# Thomas-Fermi screening wave number of the nitride electron gas

## Statement

An ideally thin electron gas lies in the plane $z=0$ between two half spaces of the same permittivity $\varepsilon$. It fills one parabolic subband of isotropic mass $m$ with two spin states, and its mean areal density is $n_s$. A static external potential energy of wave number $q$ is reduced by the factor

$$\frac{U}{U_0}=\frac{1}{1+q_s/q},$$

where, for long waves and weak potentials,

$$q_s=\frac{m e^2}{2\pi\varepsilon\hbar^2}\left[1-\exp\left(-\frac{\pi\hbar^2 n_s}{m k T}\right)\right].$$

The bracket equals the mean occupation of one spin orbital at the bottom of the subband. A model with one such orbital and one charge wave therefore reproduces $q_s$ exactly.

**Conventions.** SI units are used, $\varepsilon$ is the absolute permittivity, and $e>0$. $U$ is the potential energy of an electron, and energies are measured from the unperturbed subband bottom. A uniform positive background neutralises $n_s$. Electrons interact through their mean electrostatic potential; exchange and correlation are left out. The following abbreviations are used:

$$D=\frac{m}{\pi\hbar^2},\qquad \nu=\frac{n_s}{DkT},\qquad \eta=\frac{\mu}{kT},\qquad q_0=\frac{e^2D}{2\varepsilon}.$$

$D$ is the density of states per area and energy, both spins included, and $\mu$ is the chemical potential. With these symbols the statement reads $q_s=q_0(1-e^{-\nu})$.

## The model: one orbital and one wave

**The orbital.** A single spin orbital of energy zero exchanges electrons with a reservoir at chemical potential $\mu$. It has two states, empty and full, with statistical weights $1$ and $e^{\eta}$.

**The wave.** The areal density is $n_s+a\cos qx$, with one unknown amplitude $a$. The external potential energy in the plane is $U_0\cos qx$.

**The link.** Orbitals like the one above are spread over energy with the constant density $D$. Raising $\mu$ by $d\mu$ is equivalent to lowering the subband bottom by $d\mu$, which adds $D\,d\mu$ orbitals per area at the bottom. Each of them holds $f_0$ electrons on average, so

$$dn=D f_0\,d\mu .$$

This rule, together with $n\to0$ for $\mu\to-\infty$, completes the model.

### Results of the model

| Quantity | Closed form |
|---|---|
| Partition function of the orbital | $Z=1+e^{\eta}=e^{\nu}$ |
| Probability that the orbital is empty | $1/Z=e^{-\nu}$ |
| Occupation of the orbital | $f_0=1-e^{-\nu}$ |
| Density amplitude | $a=-Df_0U_0/(1+q_s/q)$ |
| Screening wave number | $q_s=q_0f_0$ |

The exponential in the statement is thus the probability of finding the bottom orbital empty.

## Numbers for a nearly depleted GaN channel

The channel has a temperature of 400 K and a density of 10¹¹ cm$^{-2}$. The static dielectric constant is 10.4, the compiled value for wurtzite GaN along the $c$ axis at 300 K (Ioffe Institute). The model uses it at the channel temperature, for all field directions and on both sides of the sheet. The electron mass is an assumed parameter, $m/m_e=$ 0.2. The numbers below belong to this model channel.

| Quantity | Value |
|---|---|
| $D$ | 8.35 × 10¹³ eV$^{-1}$ cm$^{-2}$ |
| $kT$ | 34.5 meV |
| $DkT$ | 2.88 × 10¹² cm$^{-2}$ |
| $\nu$ | 0.03472 |
| $\mu$ | −115 meV |
| Probability that the bottom orbital is empty, $e^{-\nu}$ | 0.9659 |
| Occupation $f_0$ | 0.03413 |
| $q_0$ | 0.727 nm$^{-1}$ |
| $q_s=q_0f_0$ | 0.0248 nm$^{-1}$ |
| Length $1/q_s$ | 40.3 nm |

The chemical potential lies below the subband bottom.

Take an external wave of amplitude 1 meV and wavelength 200 nm. Its wave number is 0.0314 nm$^{-1}$, and the model reduces its amplitude to 0.559 meV. The density amplitude is −1.59 × 10⁹ cm$^{-2}$, which is 1.59 percent of the mean density in magnitude. The negative sign means that electrons leave the crests of the potential energy.

## Comparison with the complete subband

The model contains one orbital explicitly, whereas the general statement concerns all states of the subband. The comparison has two parts.

**Long waves.** The complete subband has $dn/d\mu=Df_0$ at every temperature $T>0$. Its screening wave number is

$$q_s=\frac{e^2}{2\varepsilon}\frac{dn}{d\mu}=q_0f_0,$$

in exact agreement with the model.

**Finite wave number.** Define the static response $\chi(q)$ by $\delta n=-\chi(q)U$, with $U$ the total potential energy amplitude. First-order perturbation theory for the complete subband gives

$$\frac{\chi(q)}{D}=\int_0^1 f\left(k=\tfrac{q}{2}\sqrt{1-t^2}\right)dt ,$$

where $f(k)$ is the Fermi occupation of a state with wave number $k$. The response at $q$ thus samples the occupations of states with $k\le q/2$. As $q\to0$ this range shrinks to the bottom state, and $\chi\to Df_0$.

For the model channel the two descriptions give the following values. The column "subband" uses $\chi(q)$, and the column "model" uses $Df_0$.

| Wavelength (nm) | $q$ (nm$^{-1}$) | $U/U_0$, model | $U/U_0$, subband | $\chi(q)/(Df_0)$ |
|---|---|---|---|---|
| 500 | 0.0126 | 0.33625 | 0.33628 | 0.99986 |
| 200 | 0.0314 | 0.55879 | 0.55901 | 0.99912 |
| 20 | 0.314 | 0.92682 | 0.93252 | 0.91651 |

At $T>0$ the occupation falls with $k$, so for $q>0$

$$f(q/2)<\frac{\chi(q)}{D}<f_0 .$$

The subband therefore leaves a larger potential than the model does at each finite $q$. The difference vanishes in the long-wave limit in which $q_s$ is defined.

## Proofs

### 1. Occupation and density of the model

The two weights of the orbital give

$$f_0=\frac{e^{\eta}}{1+e^{\eta}}=1-\frac1Z .$$

Integrating the link from the empty band gives

$$n_s=D\int_{-\infty}^{\mu}\frac{e^{\mu'/kT}}{1+e^{\mu'/kT}}\,d\mu'
=DkT\ln\left(1+e^{\eta}\right)=DkT\ln Z .$$

Hence $Z=e^{\nu}$ and $f_0=1-e^{-\nu}$. Solving for the chemical potential yields $\mu=kT\ln(e^{\nu}-1)$.

### 2. Potential of one charge wave

The density wave carries the surface charge $-ea\cos qx$. Outside the sheet its electrostatic potential obeys Laplace's equation and decays away from the plane, so

$$\varphi(x,z)=\varphi_0\cos qx\;e^{-q|z|},\qquad q>0 .$$

The normal component of the displacement jumps by the surface charge. With equal permittivities on the two sides this condition is

$$2\varepsilon q\varphi_0=-ea .$$

The induced potential energy in the plane is $-e\varphi$, with amplitude

$$U_{\rm ind}=\frac{e^2a}{2\varepsilon q}.$$

An accumulation of electrons repels further electrons, in accordance with the positive sign.

### 3. Minimum of the free energy

Let $g(n)$ be the Helmholtz free energy per area of the gas without its mean electrostatic interaction. Then $g'(n)=\mu$, and the link gives $g''(n_s)=d\mu/dn=1/(Df_0)$. For long waves $g$ is evaluated at the local density. The average of $\cos qx$ over a period is zero and that of $\cos^2qx$ is $1/2$, so the change of $g$ to second order in $a$ is $a^2/(4Df_0)$.

The electrostatic self-energy per area is half the average of density times induced potential energy, namely $e^2a^2/(8\varepsilon q)$. The external potential contributes $aU_0/2$. The sum is

$$\Phi(a)=\frac{a^2}{4Df_0}+\frac{e^2a^2}{8\varepsilon q}+\frac{aU_0}{2}.$$

Both quadratic coefficients are positive, so the stationary point is a minimum. Setting $d\Phi/da=0$ gives

$$a=-\frac{U_0}{\dfrac{1}{Df_0}+\dfrac{e^2}{2\varepsilon q}}
=-\frac{Df_0U_0}{1+q_s/q},\qquad q_s=\frac{e^2Df_0}{2\varepsilon}=q_0f_0 .$$

The total potential energy follows by adding the induced part:

$$U=U_0+\frac{e^2a}{2\varepsilon q}
=U_0\left(1-\frac{q_s/q}{1+q_s/q}\right)=\frac{U_0}{1+q_s/q}.$$

Inserting $D=m/(\pi\hbar^2)$ and $f_0=1-e^{-\nu}$ gives the stated $q_s$.

### 4. All states of the subband at long wavelength

In two dimensions the number of states per area with wave number below $k$, spin included, is $k^2/(2\pi)$. With $E=\hbar^2k^2/(2m)$ this number is $mE/(\pi\hbar^2)$, so the density of states is the constant $D$ for $E>0$. The density of the complete subband is

$$n(\mu)=D\int_0^\infty\frac{dE}{e^{(E-\mu)/kT}+1}.$$

Shift the chemical potential by $\delta$ and substitute $E'=E-\delta$. The integrand returns to its old form, while the lower limit moves to $-\delta$:

$$n(\mu+\delta)-n(\mu)=D\int_{-\delta}^{0}\frac{dE'}{e^{(E'-\mu)/kT}+1}.$$

Dividing by $\delta$ and letting $\delta\to0$ gives $dn/d\mu=Df_0$. This is the link of the model, now derived from all states. The constant density of states is the property that reduces the sum over the subband to its bottom orbital.

### 5. All states at finite wave number

First-order perturbation theory for a static wave gives, with $\mathbf q$ along $x$ and $\mathbf p$ the midpoint of the two coupled wave vectors,

$$\chi(q)=2\int\frac{d^2p}{(2\pi)^2}\,
\frac{f(\mathbf p-\mathbf q/2)-f(\mathbf p+\mathbf q/2)}{\hbar^2qp_x/m}.$$

The denominator is the energy difference of the two states. Write the occupation as a function of the squared wave number, $f(\mathbf k)=F(k^2)$. With $w=p^2+q^2/4$ the numerator is

$$F(w-qp_x)-F(w+qp_x)=-qp_x\int_{-1}^{1}F'(w+tqp_x)\,dt .$$

The factor $qp_x$ cancels, and no singular denominator remains:

$$\frac{\chi(q)}{D}=-\frac{1}{2\pi}\int_{-1}^{1}dt\int d^2p\;F'(w+tqp_x).$$

Completing the square gives

$$w+tqp_x=\left|\mathbf p+\tfrac{t}{2}\mathbf q\right|^2+\tfrac{q^2}{4}(1-t^2).$$

After a shift of $\mathbf p$, the integral over the plane follows from

$$-\int d^2p\,F'(p^2+s)=-\pi\int_0^\infty F'(v+s)\,dv=\pi F(s).$$

Setting $s=q^2(1-t^2)/4$ and using the symmetry in $t$ yields

$$\frac{\chi(q)}{D}=\int_0^1F\left(\tfrac{q^2}{4}(1-t^2)\right)dt ,$$

which is the formula used in the comparison. The mean electrostatic potential gives $U=U_0-e^2\chi(q)U/(2\varepsilon q)$, so the subband column follows from

$$\frac{U}{U_0}=\left[1+\frac{e^2\chi(q)}{2\varepsilon q}\right]^{-1}.$$

### 6. First corrections to the model

Let $b=\hbar^2q^2/(8mkT)$. The energy sampled at $t$ is $kT\,b(1-t^2)$. The slope of the Fermi function at the band bottom with respect to $E/kT$ is $-f_0(1-f_0)$, and the average of $1-t^2$ over $0<t<1$ is $2/3$. Hence

$$\frac{\chi(q)}{Df_0}=1-\frac{2}{3}(1-f_0)\,b+O(b^2).$$

At a wavelength of 200 nm in the model channel the term linear in $b$ is 8.78 × 10⁻⁴.

A second correction comes from the strength of the potential. At a crest of height $U$ the local density is $n(\mu-U)$. Since $d^2n/d\mu^2=Df_0(1-f_0)/kT$,

$$\delta n=-Df_0U\left[1-\frac{(1-f_0)U}{2kT}+O\left(\frac{U^2}{k^2T^2}\right)\right].$$

For the screened wave of the numerical example the linear term in the bracket has the magnitude 0.00783.

## Limits and inversion

**Zero temperature.** For fixed $n_s>0$, $\nu\to\infty$ as $T\to0$. The bottom orbital is then full, and

$$q_s\to q_0=\frac{me^2}{2\pi\varepsilon\hbar^2},$$

independent of density. At $T=0$ all states up to $k_F=\sqrt{2\pi n_s}$ are full. The integral for $\chi(q)$ then equals one for $0<q\le2k_F$, so model and subband agree over this whole range.

**Low density.** For $\nu\to0$ the occupation approaches $\nu$, and

$$q_s\to q_D=\frac{e^2n_s}{2\varepsilon kT}.$$

The mass has dropped out. For the model channel $q_D$ is 0.0252 nm$^{-1}$, and $q_s/q_D=f_0/\nu$ is 0.9828. Since $1-e^{-\nu}<\nu$ and $1-e^{-\nu}<1$ for $\nu>0$, $q_s$ lies below both $q_D$ and $q_0$ at every finite temperature and density.

The screening wave number $q_s$ is plotted against the density $n_s$ together with its two limits, at the fixed temperature of 400 K, dielectric constant 10.4 and mass ratio $m/m_e=$ 0.2. It follows $q_D$ at low density and levels off at $q_0$ at high density. The two limits cross at $n_s=DkT$, which is 2.88 × 10¹² cm$^{-2}$ here.

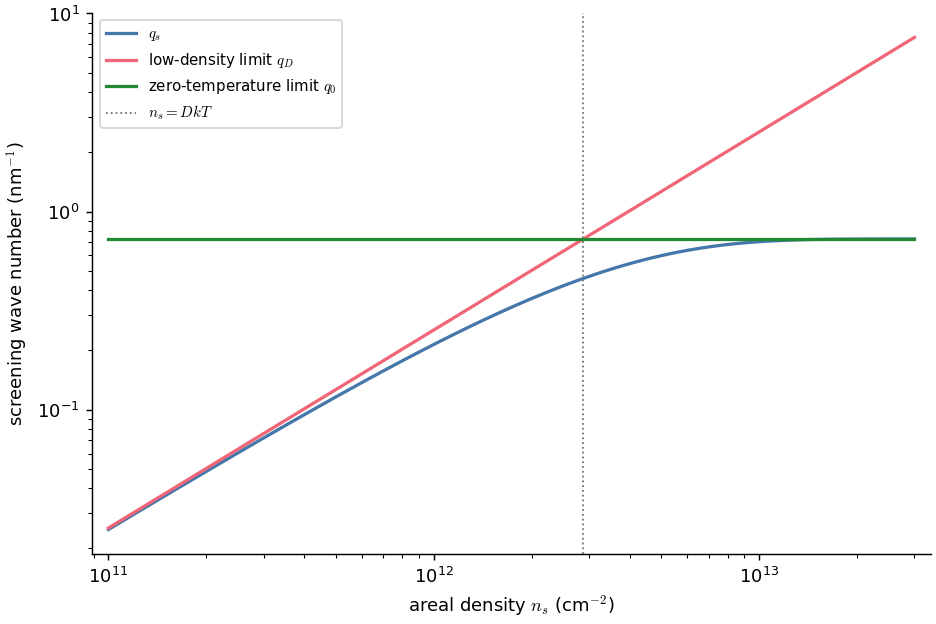

**Dependence on density and temperature.** Differentiation at fixed temperature gives

$$\frac{\partial q_s}{\partial n_s}=\frac{e^2}{2\varepsilon kT}\,e^{-\nu}.$$

Each added electron raises $q_s$ in proportion to the probability that the bottom orbital is still empty. At fixed density, mass and permittivity, heating lowers $\nu$ and with it $q_s$.

**Inversion.** A prescribed ratio $q_s/q_0<1$ requires the density

$$n_s=-DkT\ln\left(1-\frac{q_s}{q_0}\right).$$

The bottom orbital is half full, and $q_s=q_0/2$, at $n_s=DkT\ln2$. In the model channel at 400 K this density is 2.00 × 10¹² cm$^{-2}$.